The positive geminal Hessian of MP2-F12 theory and the poles caused by an approximate B

1. The pair problem

In second-order F12 theory each electron pair contributes the stationary value of a quadratic functional. Whether that value is a minimum, and how it responds to an error in a matrix element, depends on the Hessian of the functional. At each "Predict", work out an answer before reading on.

We use atomic units, real functions and a closed-shell Hartree–Fock reference with Fock operator F. The occupied orbitals i, j, k, l and the virtual orbitals a, a′ diagonalise F within a finite orbital basis, with energies ε. The operator O projects on the occupied orbitals and P on the virtual ones. A function is called external if it is orthogonal to all occupied orbitals, whether or not it lies in the basis. Let e_low be the greatest lower bound of ⟨φ|F|φ⟩ over all normalised external functions φ.

Fix a pair ij with the normalised spatial function Φ_ij, symmetric for a singlet and antisymmetric for a triplet, and put e_ij = ε_i + ε_j. The central premise is a gap:

Δ = 2e_low − e_ij > 0.   (1)

The pair function combines conventional products Φ_α, where α stands for aa′, with geminals g_μ, where μ stands for kl, all of the spin symmetry of Φ_ij:

u = Σ t_α Φ_α + Σ c_μ g_μ,
g_μ = Q f(r₁₂) Φ_kl,   Q = (1 − O₁)(1 − O₂) − P₁P₂.   (2)

The correlation factor f has slope 1 at r₁₂ = 0. The projector Q makes each geminal external in both electrons and orthogonal to every Φ_α. We take the geminals to be linearly independent and of finite kinetic energy. The pair energy is the stationary value of the Hylleraas functional

H = ⟨u|F₁ + F₂ − e_ij|u⟩ + 2⟨u|1/r₁₂|Φ_ij⟩.   (3)

Its ingredients are

X_μν = ⟨g_μ|g_ν⟩,   B_μν = ⟨g_μ|F₁ + F₂|g_ν⟩,   C_αμ = ⟨Φ_α|F₁ + F₂|g_μ⟩,
K_α = ⟨Φ_α|1/r₁₂|Φ_ij⟩,   V_μ = ⟨g_μ|1/r₁₂|Φ_ij⟩,

and the diagonal matrix D with entries ε_a + ε_a′ − e_ij. With A = B − e_ij X,

H = tᵀDt + 2tᵀCc + cᵀAc + 2tᵀK + 2cᵀV.   (4)

The Hessian is twice the block matrix M = [D, C; Cᵀ, A], where a semicolon separates block rows. Both routes will show that D is invertible, so that we can define

B̃ = A − CᵀD⁻¹C,   v = V − CᵀD⁻¹K,   E₂ = −KᵀD⁻¹K.   (5)

Here B̃ is the Schur complement of D in M, and E₂ is the conventional MP2 pair energy. The eigenvalues of B̃ are b = b₁ ≤ b₂ ≤ …, its orthonormal eigenvectors are x_n, and v_n = x_n·v. For symmetric matrices, Y ≥ Z means that Y − Z is positive semidefinite, and ‖Y‖ is the largest absolute eigenvalue of Y.

An approximate B is represented by B + δB, where δB = sW has a fixed real symmetric shape W and a variable strength s. All other matrices are left unchanged, so B̃ becomes B̃ + δB. A uniform error is δb times the unit matrix.

2. First route: an operator inequality and completed squares

Step 1. Bound the operator.

Hold electron 2 fixed. As a function of the position of electron 1, u is external, so the definition of e_low applies to it. Integration over electron 2 gives ⟨u|F₁|u⟩ ≥ e_low⟨u|u⟩, and the same holds for F₂. Since ⟨u|u⟩ = tᵀt + cᵀXc, we obtain for all t and c

tᵀDt + 2tᵀCc + cᵀAc ≥ Δ(tᵀt + cᵀXc).   (6)

Predict: may the lowest virtual orbital energy of the basis replace e_low here?

The argument does not allow it. Each ε_a is an expectation value of F in an external function, so ε_a ≥ e_low, and the geminals reach outside the basis. The replacement would claim more than has been shown.

Step 2. Choose the amplitudes.

Setting c = 0 in (6) shows that every entry of D is at least Δ, so D is invertible. Setting t = 0 gives

B − e_ij X ≥ (2e_low − e_ij)X ≥ 0.   (7)

Predict: B̃ is A minus a positive semidefinite matrix. Can the subtraction produce a negative eigenvalue?

It cannot, because (6) also holds for t = −D⁻¹Cc. This choice turns the left side into cᵀB̃c, and therefore

B̃ ≥ Δ(X + CᵀD⁻²C) ≥ ΔX.   (8)

The number cᵀXc is the squared norm of Σ c_μ g_μ, which is positive for c ≠ 0 by linear independence. If ξ is the smallest eigenvalue of X, then b ≥ Δξ > 0. Thus B̃ is positive definite, and by (6) so is M.

Step 3. Complete the square in t.

Put t′ = t + D⁻¹(K + Cc). Expansion of t′ᵀDt′ and comparison with (4) give

H = t′ᵀDt′ + E₂ + 2cᵀv + cᵀB̃c.   (9)

The minimum over t lies at t′ = 0, whatever c and B are. A second completed square puts the minimum over c at c* = −B̃⁻¹v, with the energy

E_opt = E₂ − vᵀB̃⁻¹v ≤ E₂.   (10)

Step 4. Switch on the error.

Because B̃ is positive definite, it has a positive definite inverse square root R. Diagonalise the symmetric matrix RWR, call its eigenvalues λ_n, and multiply its orthonormal eigenvectors by R. The resulting vectors y_n diagonalise both forms at once, with y_nᵀB̃y_n = 1 and y_nᵀWy_n = λ_n. With c = Σ z_n y_n and t′ = 0, the perturbed functional separates:

H = E₂ + Σ [(1 + sλ_n)z_n² + 2(y_n·v)z_n].

Each parabola is stationary at z_n = −(y_n·v)/(1 + sλ_n), so

E_opt(s) = E₂ − Σ (y_n·v)²/(1 + sλ_n).   (11)

Predict: does every error larger than b in norm drive a denominator through zero?

No: the sign matters too. If δB is positive semidefinite, then sλ_n = y_nᵀδB y_n ≥ 0, and no denominator vanishes at any size of the error. The size is nevertheless a necessary condition. From 1 = y_nᵀB̃y_n ≥ b|y_n|² it follows that |sλ_n| ≤ ‖δB‖/b, so a pole requires ‖δB‖ ≥ b.

For a uniform error we have W = 1, s = δb, y_n = x_n/√b_n and λ_n = 1/b_n. Then (11) becomes

E_opt(δb) = E₂ − Σ v_n²/(b_n + δb).   (12)

Suppose v₁ ≠ 0. As δb falls towards −b, the term −v₁²/(b + δb) tends to −∞. Just below −b it returns from +∞. The parabola along x₁ now opens downwards, so the functional has no minimum and the stationary point is a saddle.

Step 5. Freeze the geminal amplitudes.

The s-wave and p-wave cusp conditions prescribe c = 1/2 for a singlet and c = 1/4 for a triplet on the geminal with kl = ij, and zero on the others. The amplitudes t are still optimised.

Predict: can the energy now have a pole in s?

With t′ = 0, equation (9) contains no inverse of B̃:

E_fix(s) = E₂ + 2cᵀv + cᵀB̃c + cᵀδB c.   (13)

The change is cᵀδB c, linear in the error and at most |c|²‖δB‖ in magnitude. A uniform error shifts a singlet pair energy by δb/4 and a triplet pair energy by δb/16. At δB = 0 the price of freezing is E_fix − E_opt = (c − c*)ᵀB̃(c − c*) ≥ 0.

3. Second route: Gram determinants and Cramer's rule

This route starts again from (1) to (5) and uses no minimisation.

Step 1. Write the matrices as weighted sums.

Restrict F to the external space and take it to be self-adjoint there. By the spectral theorem it has a complete set of eigenfunctions p with energies e_p ≥ e_low, where sums include integrals over a continuum. Label the products of two such functions by σ = (p, q). Let χ_m(σ) be the expansion coefficients of the mth trial function, conventional or geminal. Then M, the overlap matrix S = [1, 0; 0, X] and M − ΔS all have the form

G_mn = Σ w_σ χ_m(σ)χ_n(σ).   (14)

The weights w_σ are e_p + e_q − e_ij for M, unity for S, and e_p + e_q − 2e_low for M − ΔS. None is negative.

Predict: what does this imply for a determinant formed from r of the trial functions?

The Cauchy–Binet formula expresses it as a sum over all sets of r different labels:

det G = Σ w_σ₁ ⋯ w_σᵣ [det χ_m(σ_n)]².   (15)

No term is negative, so every principal minor of G is nonnegative. A symmetric matrix with this property is positive semidefinite. Applied to the geminal block of M − ΔS, this gives A − ΔX ≥ 0, which is (7). Applied to a single conventional function, it gives D_αα ≥ Δ, so det D > 0.

Step 2. Reach the Schur complement through its minors.

Consider M′ = [D, C; Cᵀ, A − ΔX]. It equals M − ΔS with Δ added to each conventional diagonal element. Each addition is one more term of the form (14), with weight Δ and a unit vector as its coefficients. Hence the principal minors of M′ are nonnegative too.

Keep all conventional functions and any subset J of the geminals. Block elimination, which leaves a determinant unchanged, gives

det M′_J = det D · det (B̃ − ΔX)_J.   (16)

Every principal minor of B̃ − ΔX is therefore nonnegative, and B̃ ≥ ΔX. The Gram matrix X of linearly independent functions is positive definite, so again b ≥ Δξ > 0.

Step 3. Write the energy as a quotient.

Collect the amplitudes in z = (t, c) and the sources in h = (K, V). The functional (4) is stationary where Mz = −h, and its value there is hᵀz. Cramer's rule gives

E_opt = det [M, h; hᵀ, 0] / det M.

Include the error, write N = B̃ + sW, and eliminate the block D from both determinants. The numerator becomes det D · det [N, v; vᵀ, E₂] and the denominator det D · det N. Expansion along the last row and column leaves

E_opt(s) = E₂ − vᵀ adj(N) v / det N,   (17)

where adj(N) is the transposed matrix of cofactors. This is a quotient of polynomials in s.

Predict: where can it diverge, and how large must the error be?

A divergence requires det N = 0, and hence a unit vector x with B̃x = −δB x. Then b ≤ |B̃x| = |δB x| ≤ ‖δB‖. Moreover xᵀδB x = −xᵀB̃x < 0, so the error must be negative along x.

Step 4. Find the residue.

Let s₀ be a simple zero of det N. There N has a single null vector x, and adj(N) = κxxᵀ, where κ is the product of the nonzero eigenvalues of N. Jacobi's formula gives the slope of the denominator:

d(det N)/ds = tr[adj(N)W] = κ xᵀWx.

The factor κ cancels in (17), and near s₀

E_opt(s) = −(x·v)²/[(xᵀWx)(s − s₀)] + bounded terms.   (18)

If x·v ≠ 0, this is a simple pole, across which the divergent term changes sign. For a uniform error, det N is the product of the factors b_n + δb. The zero nearest the origin is s₀ = −b, with x = x₁ and xᵀWx = 1. The pole term is −v₁²/(b + δb), as in (12).

Step 5. Freeze c in the determinant.

With c fixed, the unknowns are the t alone. Their source is L = K + Cc, and the rest of (4) is a constant. Cramer's rule now gives

E_fix = det [D, L; Lᵀ, cᵀ(A + δB)c + 2cᵀV] / det D.   (19)

Predict: in how many entries does the error appear?

It appears in one, the corner of the numerator. A determinant is linear in each entry, and the cofactor of this corner is det D. The energy therefore changes by cᵀδB c, in agreement with (13).

4. Na₂ with all electrons correlated

The 22 electrons of closed-shell Na₂ fill 11 orbitals, which form 66 singlet and 55 triplet pairs. Let every singlet pair use all singlet geminals, so that these pairs share B, X and C. Assume (1) for the highest pair; it then holds for all the others.

Predict: under a growing negative uniform error, does the Hessian of a core pair or of the valence pair become singular first?

Differentiation of (5), with dD/de_ij = −1, gives

dB̃/de_ij = −X − CᵀD⁻²C.   (20)

This matrix is negative definite, so b falls as e_ij rises. Among the singlets, the pair in the highest occupied orbital has the smallest b and becomes singular first. Furthermore, its B̃ without core geminals is a principal submatrix of its B̃ with them. By the Rayleigh principle, admitting core geminals can lower b but cannot raise it.

A model with one valence and one core geminal puts numbers on this. All its parameters are assumed, and the results belong to the model and not to the molecule. Energies are in hartree.

• The valence orbital has the energy −0.2 and the core orbital −40.
• The external space has three eigenfunctions |1⟩, |2⟩, |3⟩ with energies 0, 1 and 50.
• The basis holds one virtual orbital, 0.8|1⟩ + 0.6|2⟩.
• The external part of fΦ is −0.1|22⟩ for the valence pair and −0.001(|22⟩ + |33⟩) for the core pair.
• The external part of (1/r₁₂)Φ for the valence pair is 0.1|11⟩ + 0.2|22⟩ + 0.05|33⟩.

For the valence pair, Δ = 0.400 and E₂ = -0.016514. The smallest value of cᵀAc/cᵀXc is 2.21, and that of cᵀB̃c/cᵀXc is 1.99. Both exceed Δ, as (7) and (8) require.

With the valence geminal alone, B̃ is the single number 0.0173. Adding the core geminal, whose norm is small, gives ξ = 1.00 × 10⁻⁶ and lowers the smallest eigenvalue to b = 1.00 × 10⁻⁴. The core geminal carries the weight 0.9999 in x₁, and |v₁| = 4.94 × 10⁻⁵. The core pair has the larger smallest eigenvalue 1.80 × 10⁻⁴, in line with (20).

Equations (12) and (13), the latter with c = (1/2, 0), give the geminal contribution to the valence pair energy under a uniform error:

δb/b;   E_opt − E₂;   E_fix − E₂
0;   -0.005241;   -0.005175
−0.9;   -0.005487;   -0.005197
−0.999;   -0.029598;   -0.005200
−1.001;   0.019105;   -0.005200
−2;   -0.005253;   -0.005225

The optimised contribution plunges and then reappears with a positive sign. Between δb = 0 and the pole, the fixed-amplitude energy moves by b/4 = 2.51 × 10⁻⁵ in magnitude.

Predict: the last row has a negative optimised contribution again. Has the minimum been restored?

It has not. There b + δb is still negative, so the stationary point is still a saddle, and the positive first term of (12) is outweighed by the second. A negative energy contribution does not prove that the Hessian is positive.

The minimum and the saddle give almost the same energy far from the pole, but on approaching it the minimum plunges, while the saddle rises and turns positive within about 0.0046 b of it. The figure shows E_opt − E₂ from (12) for the valence pair of the model, with b = 1.00 × 10⁻⁴ hartree, on each side of δb = −b against the distance |δb + b|/b on a logarithmic axis. The fixed-amplitude contribution E_fix − E₂ from (13), drawn for c = (1/2, 0) and δb > −b, is flat on this scale at about −0.0052 hartree.

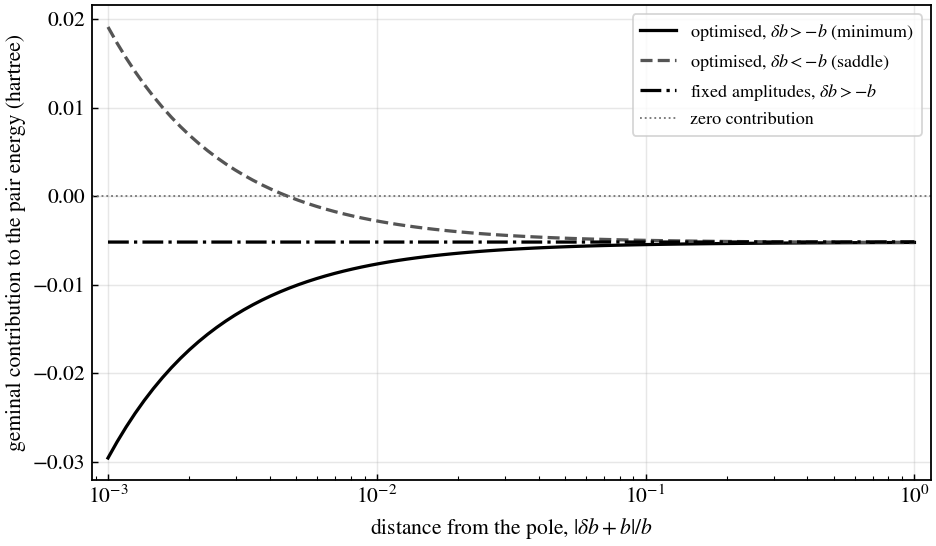

5. What each route assumes

Both routes use the functional (3), the gap (1), the projector (2), and the same F and Q in all unperturbed matrices. Neither assumes that F maps the orbital basis into itself, since the coupling C is kept.

Both need linearly independent geminals for strict positivity. If Σ c_μ g_μ vanishes for some c ≠ 0, then Xc, Bc and Cc vanish as well. The bound B̃ ≥ ΔX survives, but b = 0 and B̃ is merely semidefinite.

Both confine the error to B, which is what makes the change of E_fix equal to cᵀδB c. For a pole, both need an error that makes B̃ + δB singular, and a vector v with a component in the resulting null space.

The first route needs F to be bounded below as a quadratic form on the external space, and uses no eigenfunctions of F. It allows degenerate eigenvalues, whose numerators in (11) simply add. It yields the stronger bound in (8), and it identifies the stationary point as a minimum or a saddle.

The second route needs the spectral resolution of F on the external space, including any continuum. It uses stationarity in place of minimisation, and its residue formula (18) assumes a simple zero of det N. For a uniform error, this means that b is nondegenerate.